PROBLEM

A silicon wafer of thickness W = 300 µm contains dissolved Co at uniform concentration C₀. The face x = 0 is sealed. The face x = W carries an initially Co-free Al-Si melt of thickness d = 1 µm. The temperature is 850 °C.

Model parameters at this temperature:
• assumed Co diffusivity in the wafer, D = 10⁻⁵ cm²/s
• assumed segregation coefficient, k = 1000, the ratio of Co per volume in the melt to Co per volume in the wafer at the interface

The melt is well mixed and in local equilibrium with the wafer surface. D, k, d and W stay constant, and no Co enters or leaves the system. Find the final fraction of Co left in the wafer and the slowest time constant of the approach to it.

SOLUTION

Step 1. The final state

Predict: does the wafer empty completely?

No. At equilibrium the wafer holds C∞W per area and the melt holds kdC∞. Conservation gives C∞(W + kd) = C₀W. With the capacity ratio κ = kd/W,

C∞/C₀ = 1/(1 + κ).

Here κ = 1000 × 1 µm / 300 µm = 3.33, so the fraction left is 0.231.

Step 2. The condition at the melt

Predict: what must the flux leaving the wafer equal?

It equals the rate at which the melt fills:

−D ∂C/∂x = kd ∂C/∂t at x = W.

Inside the wafer, ∂C/∂t = D ∂²C/∂x², with ∂C/∂x = 0 at x = 0.

Step 3. The decaying modes

Try C = u(x) exp(−λt). Multiplying the diffusion equation by u* and integrating by parts with both boundary conditions gives

D ∫|u′|² dx = λ[∫|u|² dx + kd|u(W)|²], integrated from 0 to W.

Hence λ is real and not negative. Write λ = Dq²/W² with q ≥ 0. The sealed face then selects u = cos(qx/W), and the melt condition becomes

−(Dq/W) sin q = kd(Dq²/W²) cos q.

For q > 0 this is

tan q = −κq.

The root q = 0 is the equilibrium state of Step 1.

Step 4. The slowest mode

Predict: in which interval is the smallest positive root?

Between 0 and π/2 the two sides have opposite signs. At q = π/2 the undivided condition fails, since cos q = 0 but sin q = 1. Between π/2 and π, tan q + κq rises steadily from −∞ to κπ, so it vanishes once, at q₁. Therefore

τ = 1/λ₁ = W²/(Dq₁²), with π/2 < q₁ < π.

Step 5. The numbers

Solving tan q₁ = −3.33 q₁ numerically gives q₁ = 1.741. Then

τ = (0.0300 cm)² / (10⁻⁵ cm²/s × 1.741²) = 29.7 s.

Step 6. Check the limits

Predict: does a larger melt capacity shorten τ?

It lengthens τ. Raising κ raises tan q + κq, which moves its zero q₁ down.
• Weak getter, κ → 0: q₁ → π and τ → W²/(π²D) = 9.12 s.
• Perfect sink, κ → ∞: q₁ → π/2 and τ → 4W²/(π²D) = 36.5 s.

The computed τ lies between these limits. A larger capacity leaves less Co in the wafer, but the slowest mode takes longer to decay.

The capacity ratio κ is varied on a logarithmic axis, and the curve shows the slowest time constant τ at fixed W = 300 µm and D = 10⁻⁵ cm²/s. It rises steadily from the weak-getter limit toward the perfect-sink limit, and the vertical line marks the present case, κ = 3.33.

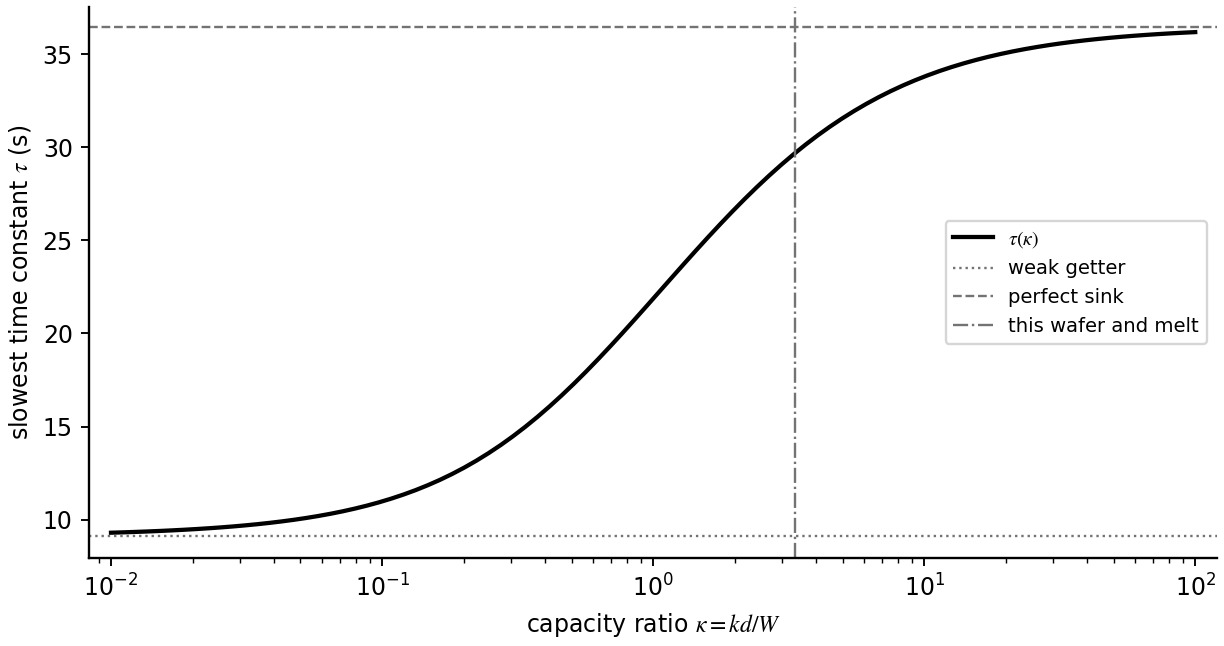

ANSWER

The final fraction left in the model wafer is 0.231, and the slowest time constant is 29.7 s.